# The Roth–Blount expansion for a Bloch band in a magnetic field

A magnetic field turns the two wave-vector components perpendicular to it into noncommuting operators, so the eigenvectors that diagonalise a band Hamiltonian at zero field need corrections. We construct these corrections order by order, obtain the effective Hamiltonian of one band, and apply it to the two-band Dirac model of bismuth.

## Premises

**1. Field.** The electron has charge $-e$ with $e>0$. The field $\mathbf B=\nabla\times\mathbf A=B\hat{\mathbf z}$ is uniform and static, with $B>0$. The magnetic length is $l=\sqrt{\hbar/eB}$, and the expansion parameter is $\lambda=1/l^2$. The kinetic wave vector $\mathbf K=-i\nabla+e\mathbf A/\hbar$ then obeys

$$[K_x,K_y]=-\frac{ie}{\hbar}(\partial_xA_y-\partial_yA_x)=-i\lambda. \tag{1}$$

$K_z$ commutes with both components and is treated as a parameter. From here on, $\partial_x$ and $\partial_y$ mean derivatives with respect to $k_x$ and $k_y$.

**2. Crystal.** The wave function is a column of $N$ envelope functions, each multiplying a fixed cell-periodic basis function, as in $\mathbf k\cdot\mathbf p$ theory. The zero-field Hamiltonian is a smooth Hermitian $N\times N$ matrix $h(\mathbf k)$. The field replaces $\mathbf k$ by $\mathbf K$, in the ordering defined in Step 1, and adds the Zeeman energy

$$\mu_BB\,\Sigma_z=\lambda Z,\qquad Z=\frac{\hbar^2}{2m_e}\Sigma_z .$$

Here $\Sigma_z$ is the Pauli spin operator written in this basis, and the free-electron $g$ factor is taken as 2.

**3. Band.** The band $E(\mathbf k)$ is $D$-fold degenerate and separated from the other bands by a gap. Its orthonormal eigenvectors are smooth in the region of $\mathbf k$ considered. They form the columns of an $N\times D$ matrix $u(\mathbf k)$, so that $hu=Eu$ and $u^\dagger u=1$.

## Step 1: Operator products become Moyal products

Weyl ordering assigns an operator to a function through its Fourier representation:

$$f(\mathbf k)=\int d^2R\,\tilde f(\mathbf R)\,e^{i\mathbf k\cdot\mathbf R}\quad\longrightarrow\quad f(\mathbf K)=\int d^2R\,\tilde f(\mathbf R)\,e^{i\mathbf K\cdot\mathbf R}.$$

The function is called the *symbol* of the operator. For example, $k_xk_y$ is the symbol of $(K_xK_y+K_yK_x)/2$.

The commutator (1) is a number, so the Baker–Campbell–Hausdorff formula gives

$$e^{i\mathbf K\cdot\mathbf R}e^{i\mathbf K\cdot\mathbf R'}=e^{i\mathbf K\cdot(\mathbf R+\mathbf R')}\exp\!\left[\frac{i\lambda}{2}(R_xR'_y-R_yR'_x)\right].$$

Inside the Fourier integrals, $\mathbf R$ acts as $-i\nabla_k$ on the first factor and $\mathbf R'$ as $-i\nabla_k$ on the second. The symbol of $f(\mathbf K)g(\mathbf K)$ is therefore the Moyal product

$$f\star g=f\exp\!\left[-\frac{i\lambda}{2}\left(\overleftarrow\partial_x\overrightarrow\partial_y-\overleftarrow\partial_y\overrightarrow\partial_x\right)\right]g .$$

Expanding the exponential, with subscripts for second derivatives,

$$f\star g=fg-\frac{i\lambda}{2}\{f,g\}-\frac{\lambda^2}{8}\left(f_{xx}g_{yy}-2f_{xy}g_{xy}+f_{yy}g_{xx}\right)+\dots \tag{2}$$

where $\{f,g\}=\partial_xf\,\partial_yg-\partial_yf\,\partial_xg$ and matrix factors keep their order. Like the operator product, $\star$ is associative and satisfies $(f\star g)^\dagger=g^\dagger\star f^\dagger$.

## Step 2: Field-modified Bloch functions

At zero field, a state of the band is $u(\mathbf k)$ times a plane wave. Its field-modified counterpart is $u(\mathbf K)\varphi$, where $\varphi$ is a $D$-component envelope. By (2), $u^\dagger\star u=1-\tfrac{i\lambda}{2}\{u^\dagger,u\}+\dots$, so this map need not preserve the norm. We therefore seek a corrected basis and an effective Hamiltonian,

$$w=u+\lambda w_1+\lambda^2w_2+\dots,\qquad H=H_0+\lambda H_1+\lambda^2H_2+\dots,$$

that satisfy, with the full symbol $\mathcal H=h+\lambda Z$,

$$w^\dagger\star w=1,\qquad \mathcal H\star w=w\star H. \tag{3}$$

These conditions give $H=w^\dagger\star\mathcal H\star w$, which is Hermitian. They also make $P=w\star w^\dagger$ a projector with

$$\mathcal H\star P=w\star H\star w^\dagger=P\star\mathcal H.$$

The full Hamiltonian thus has no matrix elements between the range of $P$ and its complement: it is block diagonal, and $H(\mathbf K)$ is the block of our band.

## Step 3: Solution at every order

At order $\lambda^0$, (3) reads $hu=uH_0$, so $H_0=E$. At order $\lambda^p$ with $p\ge1$, collect the unknowns on the left:

$$uH_p-(h-E)w_p=r_p,\qquad u^\dagger w_p+w_p^\dagger u=\eta_p .$$

The right-hand sides are built from lower orders, and $\eta_p$ is Hermitian. Let $Q=1-uu^\dagger$ project on the other bands. The gap makes $h-E$ invertible there, and substitution confirms the solution

$$H_p=u^\dagger r_p,\qquad w_p=\tfrac12u\,\eta_p-(h-E)^{-1}Qr_p. \tag{4}$$

The anti-Hermitian part of $u^\dagger w_p$ is free, and (4) sets it to zero. By induction, the series exists to all orders.

## Step 4: The first-order term

Applying (2) to the second condition in (3) gives, at order $\lambda$,

$$hw_1+Zu-\tfrac i2\{h,u\}=w_1E+uH_1-\tfrac i2\{u,E\}.$$

Since $E$ is a scalar, $\{u,E\}=-\{E,u\}$. Hence $r_1=Zu-\tfrac i2\{h+E,u\}$. Writing $h+E=2E+(h-E)$ and using (4),

$$H_1=-iu^\dagger\{E,u\}-\tfrac i2u^\dagger\{h-E,u\}+u^\dagger Zu .$$

In the first term, introduce the Berry connection $\mathcal A_a=iu^\dagger\partial_au$, with $a=x,y$. In the second, use $u^\dagger\partial_a(h-E)=-\partial_au^\dagger\,(h-E)$, which follows by differentiating $u^\dagger(h-E)=0$. Under premises 1–3, the result is the Roth–Blount expansion, a formal power series of Weyl-ordered operators:

$$\boxed{H(\mathbf K)=E(\mathbf K)+\frac{H_1(\mathbf K)}{l^2}+\frac{H_2(\mathbf K)}{l^4}+\dots,\qquad H_1=H_{\rm B}+H_{\rm orb}+H_{\rm spin}} \tag{5}$$

The three first-order terms are $D\times D$ matrices:

$$H_{\rm B}=\mathcal A_x\,\partial_yE-\mathcal A_y\,\partial_xE,$$

$$H_{\rm orb}=\frac i2\left[\partial_xu^\dagger(h-E)\,\partial_yu-\partial_yu^\dagger(h-E)\,\partial_xu\right],$$

$$H_{\rm spin}=\frac{\hbar^2}{2m_e}\,u^\dagger\Sigma_zu .$$

The Berry term couples the connection to the group velocity $\nabla_kE/\hbar$. The orbital term defines the orbital magnetic moment through $\lambda H_{\rm orb}=-\mu_zB$. The spin term is the Zeeman energy projected on the band.

## Step 5: The two-band Dirac model

We take the Dirac model of bismuth in isotropic form, with gap $2\Delta>0$, velocity $v$ and $\gamma=\hbar v$:

$$h=\begin{pmatrix}\Delta&\gamma\,\mathbf k\cdot\boldsymbol\sigma\\ \gamma\,\mathbf k\cdot\boldsymbol\sigma&-\Delta\end{pmatrix}.$$

The Pauli matrices $\boldsymbol\sigma$ act on the two degenerate states of each band. As further premises we set $Z=0$, so that $H_{\rm spin}=0$, and $k_z=0$. The matrix then splits into two blocks labelled $s=\pm1$. Each has one conduction state, with $E=\sqrt{\Delta^2+\gamma^2k^2}$:

$$h_s=\begin{pmatrix}\Delta&\gamma(k_x-isk_y)\\ \gamma(k_x+isk_y)&-\Delta\end{pmatrix},\qquad u=\frac{1}{\sqrt{2E(E+\Delta)}}\begin{pmatrix}E+\Delta\\ \gamma(k_x+isk_y)\end{pmatrix}.$$

Differentiation gives the connection and its curl, the Berry curvature:

$$(\mathcal A_x,\mathcal A_y)=\frac{s\gamma^2\,(k_y,-k_x)}{2E(E+\Delta)},\qquad \Omega=i\{u^\dagger,u\}=-\frac{s\gamma^2\Delta}{2E^3}.$$

Within a block, $h_s-E=-2E(1-uu^\dagger)$. The $uu^\dagger$ part cancels in the antisymmetric combination, leaving $H_{\rm orb}=-E\Omega$. With $\nabla_kE=\gamma^2\mathbf k/E$,

$$H_{\rm B}=\frac{s\gamma^2(E-\Delta)}{2E^2},\qquad H_{\rm orb}=\frac{s\gamma^2\Delta}{2E^2},\qquad H_1=\frac{s\gamma^2}{2E}. \tag{6}$$

## Step 6: Closed form and second order

Define $\hat C=\gamma(K_x+isK_y)$ and $K^2=K_x^2+K_y^2$. By (1), $\hat C^\dagger\hat C=\gamma^2(K^2+s\lambda)$. Multiplying out shows that the operators

$$\hat H=\sqrt{\Delta^2+\hat C^\dagger\hat C},\qquad \hat w=\begin{pmatrix}\hat H+\Delta\\ \hat C\end{pmatrix}\left[2\hat H(\hat H+\Delta)\right]^{-1/2}$$

satisfy both conditions (3). Real functions of $K^2$ have real symbols $g(k^2)$, and (2) gives $(k_x+isk_y)\star g=(k_x+isk_y)(g-s\lambda g')$. Thus $u^\dagger w$ is real, and this is the solution selected in (4).

By (1), $K^2$ is a harmonic oscillator with eigenvalues $(2n+1)\lambda$, $n=0,1,2,\dots$ The Landau levels are therefore

$$E_{n,s}=\Delta\sqrt{1+(2n+1+s)\,b},\qquad b=\frac{\gamma^2}{\Delta^2l^2}. \tag{7}$$

The symbol of $\hat H$ obeys $H\star H=E^2+s\gamma^2\lambda$. Since $\{H,H\}=0$ for a scalar, order $\lambda$ gives $2EH_1=s\gamma^2$, which confirms (6). Order $\lambda^2$ gives

$$2EH_2+H_1^2-\tfrac14\left(E_{xx}E_{yy}-E_{xy}^2\right)=0.$$

The bracket equals $\gamma^4\Delta^2/E^4$, so

$$H_2=-\frac{\gamma^6k^2}{8E^5}. \tag{8}$$

## Step 7: The series is asymptotic and divergent

For this model the full symbol can be written as an integral. By Mehler's formula, $e^{-\tau K^2}$ has the symbol $G=\operatorname{sech}(\lambda\tau)\exp[-k^2\tanh(\lambda\tau)/\lambda]$, which solves $\partial_\tau G=-k^2\star G$ with $G=1$ at $\tau=0$. We also need, for $y>0$,

$$\sqrt y=1+\frac1{2\sqrt\pi}\int_0^\infty\left(e^{-t}-e^{-ty}\right)\frac{dt}{t^{3/2}} .$$

This holds because both sides agree at $y=1$ and have the same derivative. Insert $y=\hat H^2/\Delta^2$, put $q=\gamma k/\Delta$, and use $e^{-sx}\operatorname{sech}x=1-s\tanh x$:

$$\frac H\Delta=1+\frac1{2\sqrt\pi}\int_0^\infty e^{-t}\left[1-(1-s\tanh bt)\,e^{-q^2\tanh(bt)/b}\right]\frac{dt}{t^{3/2}}. \tag{9}$$

For $0\le b\le1$, each $b$-derivative of the integrand is bounded by $t^{-1/2}e^{-t}$ times a polynomial in $t$. Taylor's theorem then shows that stopping at order $b^p$ leaves an error $O(b^{p+1})$ at fixed $k$. The series is therefore asymptotic.

At $k=0$ the square bracket in (9) reduces to $s\tanh bt$. Use the partial fractions $\tanh x=\sum_{j\ge0}2x/(x_j^2+x^2)$, with $x_j=(j+\tfrac12)\pi$. Expanding each fraction to finite order and integrating gives

$$\frac{H(0)}\Delta\sim1+s\sum_{m\ge0}(-1)^mc_m\,b^{2m+1},\qquad c_m=\frac{\Gamma(2m+\tfrac12)}{\sqrt\pi}\sum_{j\ge0}x_j^{-2m-2},$$

with $c_0=1/2$ and $c_1=1/8$. The remainder of each geometric series is smaller than its first omitted term, and the integrated series inherits this bound. The sum over $j$ exceeds $(2/\pi)^{2m+2}$, so $c_m$ grows factorially and the series diverges for every $b>0$.

Step 7 is illustrated by the distance between the integral (9) at $k=0$ and its series stopped at order $b$, $b^3$, $b^5$ or $b^7$, plotted against $b$; it is the same for both signs of $s$. At small $b$ each of these terms reduces the error and steepens its fall, as expected of an asymptotic series. As $b$ grows the curves cross, and at the largest $b$ shown every added term makes the result worse.

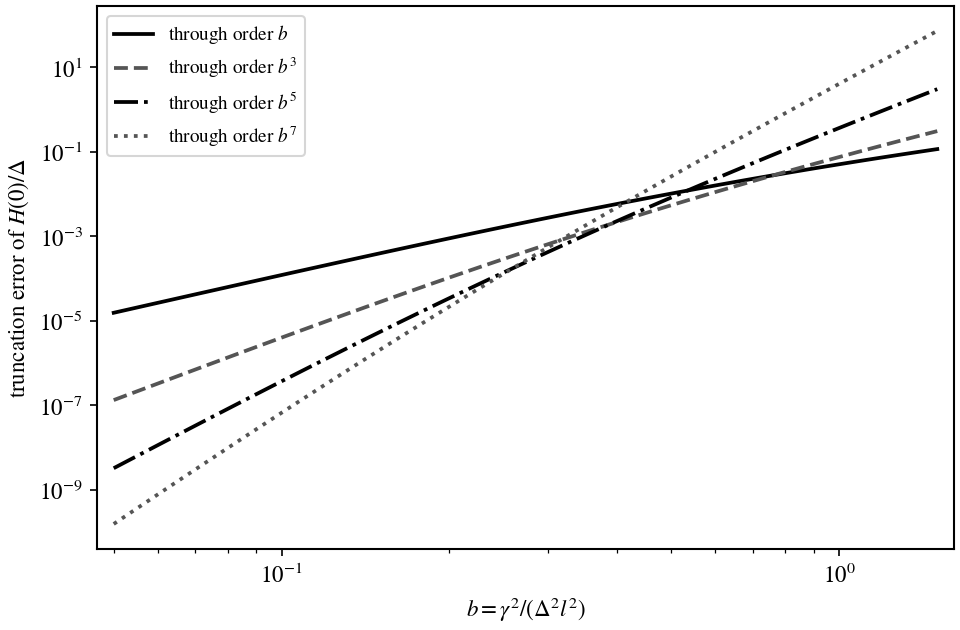

## Numerical illustration

Take the assumed parameters $\Delta=$ 10 meV and $v=$ 5 × 10⁵ m/s; the results below belong to this model. At $B=$ 0.1 T, the magnetic length is 81.1 nm and $b=$ 0.165. At the band edge the Berry term vanishes, and (6) gives an orbital moment of magnitude $e\gamma^2/(2\hbar\Delta)$, or 142 Bohr magnetons.

A symbol $f(k^2)$ commutes with $k^2$ under $\star$, so its operator is diagonal in the oscillator states. Its eigenvalue is the average over the Wigner function of state $n$,

$$f_n=(-1)^n\int_0^\infty e^{-x}L_n(2x)\,f(\lambda x)\,dx,$$

where $L_n$ is a Laguerre polynomial. Applying this to $E$, (6) and (8) for $n=3$ gives:

| Terms kept | $s=-1$ (meV) | $s=+1$ (meV) |
|---|---|---|
| $H_0$ | 14.6643 | 14.6643 |
| plus $H_{\rm B}/l^2$ | 14.4855 | 14.8432 |
| plus $H_{\rm orb}/l^2$ | 14.1033 | 15.2253 |
| plus $H_2/l^4$ | 14.0975 | 15.2195 |
| Closed form (7) | 14.0972 | 15.2198 |

The Weyl-ordered band energy leaves the two states degenerate. The Berry term splits them by 0.358 meV and the orbital term by a further 0.764 meV. For $s=+1$, the distance from the closed form falls from 0.56 meV at zeroth order to 0.0055 meV at first order and 2.9 × 10⁻⁴ meV at second order.